# Fermi–Dirac occupations from the Mermin functional

## Statement

### Premises and conventions

**P1. Orbitals and weights.** The nuclei are fixed in a periodic cell of volume $\Omega$. The Brillouin zone is sampled at finitely many points $\mathbf k$, with weights $w_{\mathbf k}>0$ that sum to 1. At each point there is a finite plane-wave basis, independent of temperature and electron number, and as many orthonormal orbitals as basis functions. The index $i=(\nu,\mathbf k)$ combines band and wave vector. Both spins share the same orbitals and occupations, so orbital $i$ has the weight $w_i=2w_{\mathbf k}$ and an occupation $0\le f_i\le1$ per spin. With the orbitals $\psi_i$ normalised in the cell, the density and the number of electrons per cell are

$$n(\mathbf r)=\sum_i w_if_i\,|\psi_i(\mathbf r)|^2,\qquad N=\sum_i w_if_i. \tag{1}$$

**P2. Energy.** The Kohn–Sham energy per cell is

$$E[\psi,f]=\sum_i w_if_i\,\langle\psi_i|\hat h|\psi_i\rangle+E_{\rm Hxc}[n]+E_{\rm ion}. \tag{2}$$

The Hermitian operator $\hat h$ contains the kinetic energy and the ionic potential, which may be a nonlocal norm-conserving pseudopotential. The ion–ion energy $E_{\rm ion}$ is a constant. The Hartree and exchange–correlation energy $E_{\rm Hxc}$ is a continuously differentiable functional of the density with no explicit dependence on temperature. Its derivative $v(\mathbf r)=\delta E_{\rm Hxc}/\delta n(\mathbf r)$ defines the Kohn–Sham Hamiltonian $\hat H=\hat h+v$, taken within the basis at each $\mathbf k$.

**P3. Entropy.** Each spin orbital counts as an independent two-state system, occupied with probability $f_i$. The Gibbs entropies of independent systems add, so the entropy per cell is

$$S[f]=k_B\sum_i w_i\,s(f_i),\qquad s(f)=-f\ln f-(1-f)\ln(1-f), \tag{3}$$

with $s(0)=s(1)=0$. Boltzmann's constant $k_B$ is included in $S$, and $s$ is dimensionless.

**P4. Conditions.** The temperature satisfies $T>0$, and $0<N<W$, where $W=\sum_iw_i$ is the number of electrons that the basis can hold. The number $N$ is treated as a continuous variable.

**P5. Smoothness.** For the derivatives in Eq. (7), the minimising orbitals and occupations can be chosen as differentiable functions of $T$ and $N$ near the point considered.

### Result

Define the Mermin functional and its minimum over orbitals and occupations at fixed electron number:

$$\mathcal F[\psi,f]=E[\psi,f]-TS[f],\qquad F(T,N)=\min_{\psi,f}\mathcal F[\psi,f]. \tag{4}$$

Under P1–P4 the minimum exists. The orbitals of a minimiser satisfy the Kohn–Sham equations,

$$\hat H\psi_i=\varepsilon_i\psi_i, \tag{5}$$

and its occupations are the Fermi–Dirac function of the eigenvalues,

$$\boxed{f_i=\frac{1}{1+\exp[(\varepsilon_i-\mu)/k_BT]}} \tag{6}$$

with one value of $\mu$ for all bands and wave vectors, fixed by $\sum_iw_if_i=N$. Equations (1), (5) and (6) hold together, because $\hat H$ depends on the density. If P5 holds as well, then at fixed cell and nuclear positions

$$\boxed{\mu=\left(\frac{\partial F}{\partial N}\right)_T,\qquad S=-\left(\frac{\partial F}{\partial T}\right)_N.} \tag{7}$$

## Proof

### Step 1. First variation of the energy

A small change of orbitals and occupations changes the density (1) by

$$\delta n=\sum_iw_i\left[|\psi_i|^2\,\delta f_i+2f_i\,\mathrm{Re}\,(\psi_i^*\,\delta\psi_i)\right].$$

To first order $E_{\rm Hxc}$ changes by $\int v\,\delta n\,d^3r$. Added to the variation of the first term of Eq. (2), this turns each matrix element of $\hat h$ into one of $\hat H$:

$$\delta E=\sum_iw_i\left[\langle\psi_i|\hat H|\psi_i\rangle\,\delta f_i+2f_i\,\mathrm{Re}\,\langle\psi_i|\hat H|\delta\psi_i\rangle\right]. \tag{8}$$

Write $H_{ij}=\langle\psi_i|\hat H|\psi_j\rangle$. At fixed orbitals Eq. (8) gives $\partial E/\partial f_i=w_iH_{ii}$. For orbitals that satisfy Eq. (5) this is Janak's relation,

$$\frac{\partial E}{\partial f_i}=w_i\varepsilon_i. \tag{9}$$

### Step 2. The minimum exists and has fractional occupations

At each $\mathbf k$ the orbital coefficients form a unitary matrix, and the unitary matrices of a given size form a compact set. The allowed occupations form a closed, bounded set, which contains the point $f_i=N/W$. Since $\mathcal F$ is continuous, it attains its minimum by the extreme value theorem.

Suppose that a minimiser had $f_a=0$ for some orbital $a$. Because $N>0$, another orbital $b$ has $f_b>0$. Move a small number $\delta$ of electrons from $b$ to $a$ at fixed orbitals:

$$f_a\to f_a+\frac{\delta}{w_a},\qquad f_b\to f_b-\frac{\delta}{w_b}. \tag{10}$$

This conserves $N$, and by P2 the energy changes by $O(\delta)$. The contribution of orbital $a$ to $S/k_B$ rises from zero to

$$w_a\,s(\delta/w_a)=\delta\ln(w_a/\delta)+\delta+O(\delta^2).$$

The contribution of $b$ changes by $O(\delta)$ if $f_b<1$, and rises if $f_b=1$. There is therefore a constant $C$ such that, for small $\delta$,

$$\Delta\mathcal F\le-k_BT\,\delta\ln(1/\delta)+C\delta.$$

The logarithm grows without bound as $\delta\to0$, so the right side becomes negative, which contradicts minimality. If instead $f_a=1$, the condition $N<W$ provides an orbital with $f_b<1$. The reverse transfer then gives the same contradiction, because $s(f)=s(1-f)$.

Hence $0<f_i<1$ for every $i$. The transfer (10) is allowed with either sign of $\delta$, and the bounds on the occupations need no multipliers.

### Step 3. Variation of the orbitals

Take two orbitals $i$ and $j$ at the same $\mathbf k$, so that $w_i=w_j$, and rotate them:

$$\psi_i\to\cos\theta\,\psi_i+e^{i\varphi}\sin\theta\,\psi_j,\qquad \psi_j\to\cos\theta\,\psi_j-e^{-i\varphi}\sin\theta\,\psi_i.$$

The rotation is unitary and preserves orthonormality. To first order, $\delta\psi_i=\theta e^{i\varphi}\psi_j$ and $\delta\psi_j=-\theta e^{-i\varphi}\psi_i$. The entropy does not change, so Eq. (8) with $H_{ji}=H_{ij}^*$ gives

$$\left.\frac{\partial\mathcal F}{\partial\theta}\right|_{\theta=0}=2w_i\,(f_i-f_j)\,\mathrm{Re}\left(e^{i\varphi}H_{ij}\right).$$

At a minimum this vanishes for every phase $\varphi$. The choices $\varphi=0$ and $\varphi=\pi/2$ together yield

$$(f_i-f_j)\,H_{ij}=0. \tag{11}$$

Thus $\hat H$ does not couple orbitals of different occupation. Within a group of orbitals with the same $\mathbf k$ and the same occupation, a unitary transformation leaves $\sum_if_i|\psi_i\rangle\langle\psi_i|$ unchanged, and with it $n$, $E$, $S$ and $\hat H$. Choose in each group the transformation that diagonalises the Hermitian block $H_{ij}$. The whole matrix is then diagonal. Since the orbitals span the basis, they satisfy Eq. (5) with $\varepsilon_i=H_{ii}$.

### Step 4. Variation of the occupations

Differentiating Eq. (3) gives

$$s'(f)=-\ln f-1+\ln(1-f)+1=-\ln\frac{f}{1-f}.$$

Together with Eq. (9), this yields

$$\frac{1}{w_i}\frac{\partial\mathcal F}{\partial f_i}=\varepsilon_i+k_BT\ln\frac{f_i}{1-f_i}.$$

Under the transfer (10), the first-order change of $\mathcal F$ is $\delta$ times the difference between the values of this expression for $a$ and for $b$. By Step 2 both signs of $\delta$ are allowed, so the difference vanishes for every pair. The expression therefore has a common value for all orbitals, which we call $\mu$:

$$\varepsilon_i+k_BT\ln\frac{f_i}{1-f_i}=\mu. \tag{12}$$

Equivalently, $\partial\mathcal F/\partial f_i=\mu w_i$, so $\mu$ is the Lagrange multiplier of the constraint on $N$. The weight has dropped out of Eq. (12) because the same $w_i$ multiplies the energy derivative, the entropy and the electron count.

With $x_i=(\varepsilon_i-\mu)/k_BT$, Eq. (12) reads $(1-f_i)/f_i=e^{x_i}$. Solving for $f_i$ gives $f_i=1/(1+e^{x_i})$, which is Eq. (6).

Equation (12) also shows that equal occupations have equal eigenvalues. Each block diagonalised in Step 3 is thus a multiple of the unit matrix and was diagonal before the transformation. Equations (5) and (6) consequently hold for every minimiser.

### Step 5. The electron number fixes μ

For a given set of eigenvalues, insert Eq. (6) into the electron count and differentiate:

$$\frac{\partial}{\partial\mu}\sum_iw_if_i=\frac{1}{k_BT}\sum_iw_if_i(1-f_i)>0.$$

The count is continuous and strictly increasing in $\mu$. It tends to 0 as $\mu\to-\infty$ and to $W$ as $\mu\to+\infty$. For $0<N<W$ there is therefore one and just one $\mu$ for that spectrum.

### Step 6. The cost of other occupations

Keep the orbitals of a solution of Eqs. (5) and (6), and replace $f_i$ by other occupations $g_i$ with the same $N$ and with density $n_g$. Equation (2) gives

$$E[\psi,g]-E[\psi,f]=\sum_iw_i\varepsilon_i(g_i-f_i)+R,$$

$$R=E_{\rm Hxc}[n_g]-E_{\rm Hxc}[n]-\int v\,(n_g-n)\,d^3r.$$

Substitute $\varepsilon_i$ from Eq. (12). The term in $\mu$ vanishes because $\sum_iw_i(g_i-f_i)=0$. Subtracting $T$ times the entropy difference leaves

$$\mathcal F[\psi,g]-\mathcal F[\psi,f]=k_BT\sum_iw_i\,D(g_i,f_i)+R, \tag{13}$$

where

$$D(g,f)=-(g-f)\ln\frac{f}{1-f}-s(g)+s(f)=g\ln\frac gf+(1-g)\ln\frac{1-g}{1-f}.$$

Both $D$ and $\partial D/\partial g$ vanish at $g=f$, and $\partial^2D/\partial g^2=1/[g(1-g)]>0$. Hence $D>0$ for $g\ne f$. If $E_{\rm Hxc}$ is convex, it lies above its tangent and $R\ge0$. Under this additional premise, which includes the case $E_{\rm Hxc}=0$, any other occupations of these orbitals give a strictly higher $\mathcal F$.

### Step 7. Derivatives of the minimum

Let $T$ and $N$ change by $dT$ and $dN$, with the minimiser following as in P5. By Eqs. (5) and (8), the change of orbital $i$ contributes to $dF$ a term proportional to

$$2\,\mathrm{Re}\,\langle\psi_i|\hat H|d\psi_i\rangle=\varepsilon_i\,d\langle\psi_i|\psi_i\rangle=0,$$

since the orbital stays normalised. The occupations contribute $\mu w_i\,df_i$ each, by Step 4. The explicit factor $T$ in Eq. (4) contributes $-S\,dT$. The sum is

$$dF=\mu\sum_iw_i\,df_i-S\,dT=\mu\,dN-S\,dT. \tag{14}$$

Setting $dT=0$ or $dN=0$ gives the two relations (7). The response of the density, and hence of the potential, is included, because Eq. (8) is the full first variation of $E$. This completes the proof.

## Two consequences

At the minimum $E=F+TS$, so Eq. (7) gives

$$\left(\frac{\partial E}{\partial N}\right)_T=\mu+T\left(\frac{\partial S}{\partial N}\right)_T. \tag{15}$$

The derivative of the energy thus differs from $\mu$ whenever the entropy varies with the electron number.

For Fermi–Dirac occupations, $\ln(1-f)=-\ln(1+e^{-x})$ and $\ln f=-x-\ln(1+e^{-x})$. Therefore

$$s=\ln(1+e^{-x})+\frac{x}{1+e^{x}}. \tag{16}$$

By Eq. (5), the first term of Eq. (2) equals $\sum_iw_if_i\varepsilon_i-\int vn\,d^3r$. Inserting this and Eq. (16) into Eq. (4), and using $\varepsilon_i-k_BTx_i=\mu$, gives

$$F=\mu N-k_BT\sum_iw_i\ln(1+e^{-x_i})+E_{\rm Hxc}[n]-\int vn\,d^3r+E_{\rm ion}. \tag{17}$$

## Numerical illustration: a model metal line at 500 K

### Model

Represent the interior of a metal interconnect line by independent electrons of the free-electron mass $m_e$ in a constant potential, with $E_{\rm Hxc}=E_{\rm ion}=0$. The assumed electron density is $n_0$ = 60 nm$^{-3}$, and the cell volume $\Omega=1/n_0$ holds one electron at this density. All values below belong to this model.

The orbitals are plane waves. With energies measured from the band bottom, define

$$k_F=(3\pi^2n_0)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m_e},\qquad t=\frac{k_BT}{E_F},\qquad \eta=\frac{\mu}{E_F}.$$

Here $E_F$ = 5.589 eV, $k_BT$ = 43.1 meV and $t$ = 0.00771. The scales $k_F$ and $E_F$ are held fixed when $N$ varies.

Take the limit of a dense mesh and an unbounded basis, and write the wave number as $k_Fp$. The sum $\sum_iw_i$ becomes $2\Omega\int d^3k/(2\pi)^3=3\int_0^\infty p^2\,dp$, and $x=(p^2-\eta)/t$. Then

$$N=3\int_0^\infty p^2f\,dp,\qquad E=3E_F\int_0^\infty p^4f\,dp,\qquad S=3k_B\int_0^\infty p^2s\,dp. \tag{18}$$

The inequality $D\ge0$ of Step 6 holds at each $p$, so Eq. (6) remains the minimiser. The integrands decay exponentially and may be differentiated under the integral sign, so Eq. (14) carries over too.

### Expansion for small t

Put $y=p^2$. For a power $G(y)$ with positive exponent and for $t\ll\eta$, the Sommerfeld expansion is

$$\int_0^\infty G'(y)f\,dy=G(\eta)+\frac{\pi^2}{6}t^2G''(\eta)+O(t^4).$$

The choices $G=y^{3/2}$ and $G=\tfrac35y^{5/2}$ give, through order $t^2$,

$$N=\eta^{3/2}+\frac{\pi^2}{8}t^2\eta^{-1/2},\qquad \frac{E}{E_F}=\frac35\eta^{5/2}+\frac{3\pi^2}{8}t^2\eta^{1/2}.$$

Solving the first relation for $\eta$ and inserting it into the second yields

$$\eta=N^{2/3}-\frac{\pi^2}{12}t^2N^{-2/3},\qquad \frac{E}{E_F}=\frac35N^{5/3}+\frac{\pi^2}{4}t^2N^{1/3}. \tag{19}$$

The function $s$ is even in $x$, and each term of Eq. (16) integrates to $\pi^2/12$ over $x>0$, so $\int_{-\infty}^{\infty}s\,dx=\pi^2/3$. To leading order the entropy integral in Eq. (18) is $\tfrac32k_Bt\,\eta^{1/2}$ times this value. Hence

$$\frac{S}{k_B}=\frac{\pi^2}{2}tN^{1/3},\qquad \frac{F}{E_F}=\frac35N^{5/3}-\frac{\pi^2}{4}t^2N^{1/3}. \tag{20}$$

Differentiating this $F$ with respect to $N$ returns the $\mu$ of Eq. (19), and differentiating with respect to $T$ returns $-S$, as Eq. (7) requires.

### Values

For $N=1$, the first of Eqs. (18) is solved numerically for $\eta$, and the other two integrals are then evaluated. The energy at $T=0$ is $E_0=\tfrac35E_F$ = 3.353 eV per cell.

| Quantity | Integrals (18) | Expansions (19), (20) |
|---|---|---|
| $\mu-E_F$ (meV) | −0.2732 | −0.2732 |
| $S/k_B$ per cell | 0.03804 | 0.03805 |
| $E-E_0$ (meV per cell) | 0.8196 | 0.8196 |
| $F-E_0$ (meV per cell) | −0.8196 | −0.8196 |

The relations (7) can be checked on the integrals by central differences, with $\mu$ determined anew at each point. Temperature steps of ±25 K at $N=1$ give $-k_B^{-1}\,\partial F/\partial T$ = 0.03804, which reproduces the tabulated entropy. Steps of ±0.001 in $N$ at fixed temperature give $\partial F/\partial N-E_F$ = −0.273 meV, which reproduces the shift of $\mu$. The same steps give $\partial E/\partial N-E_F$ = 0.273 meV, a shift of the opposite sign. The difference between the two derivatives is the term $T\,\partial S/\partial N$ = 0.547 meV of Eq. (15).

Fractional occupation thus raises the energy of the model by 0.820 meV per electron, while the term $-TS$ contributes −1.64 meV, so the free energy falls below $E_0$. By Eqs. (19) and (20), the terms of order $t^2$ cancel in the mean $(E+F)/2$. At 500 K this mean differs from $E_0$ by less than a thousandth of $E-E_0$.

The plot below shows $E-E_0$, $-TS$ and their sum $F-E_0$ against temperature, from the expansions (19) and (20) at $N=1$ and $n_0$ = 60 nm$^{-3}$, with points for the integrals (18) at 500 K. All three grow in magnitude as $T^2$. The term $-TS$ is negative and twice as large as the rise in energy, so $F$ falls below $E_0$ by as much as $E$ rises above it.

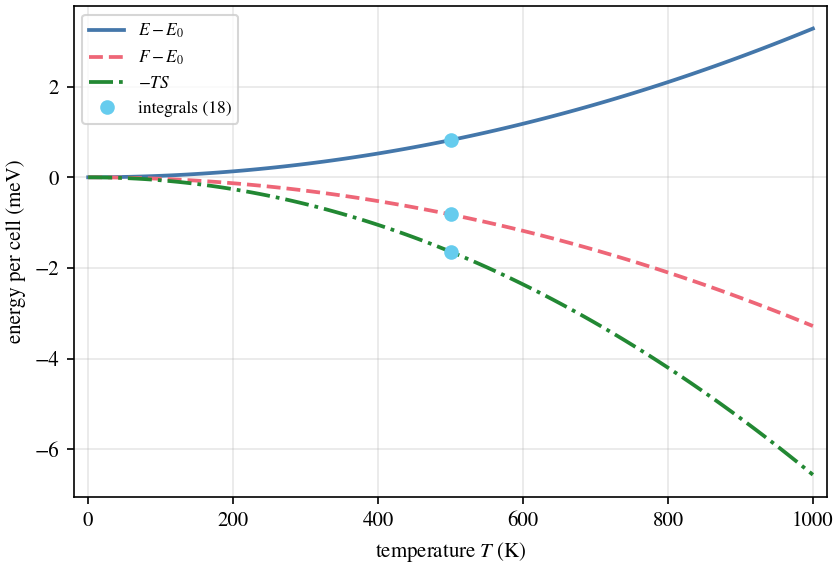

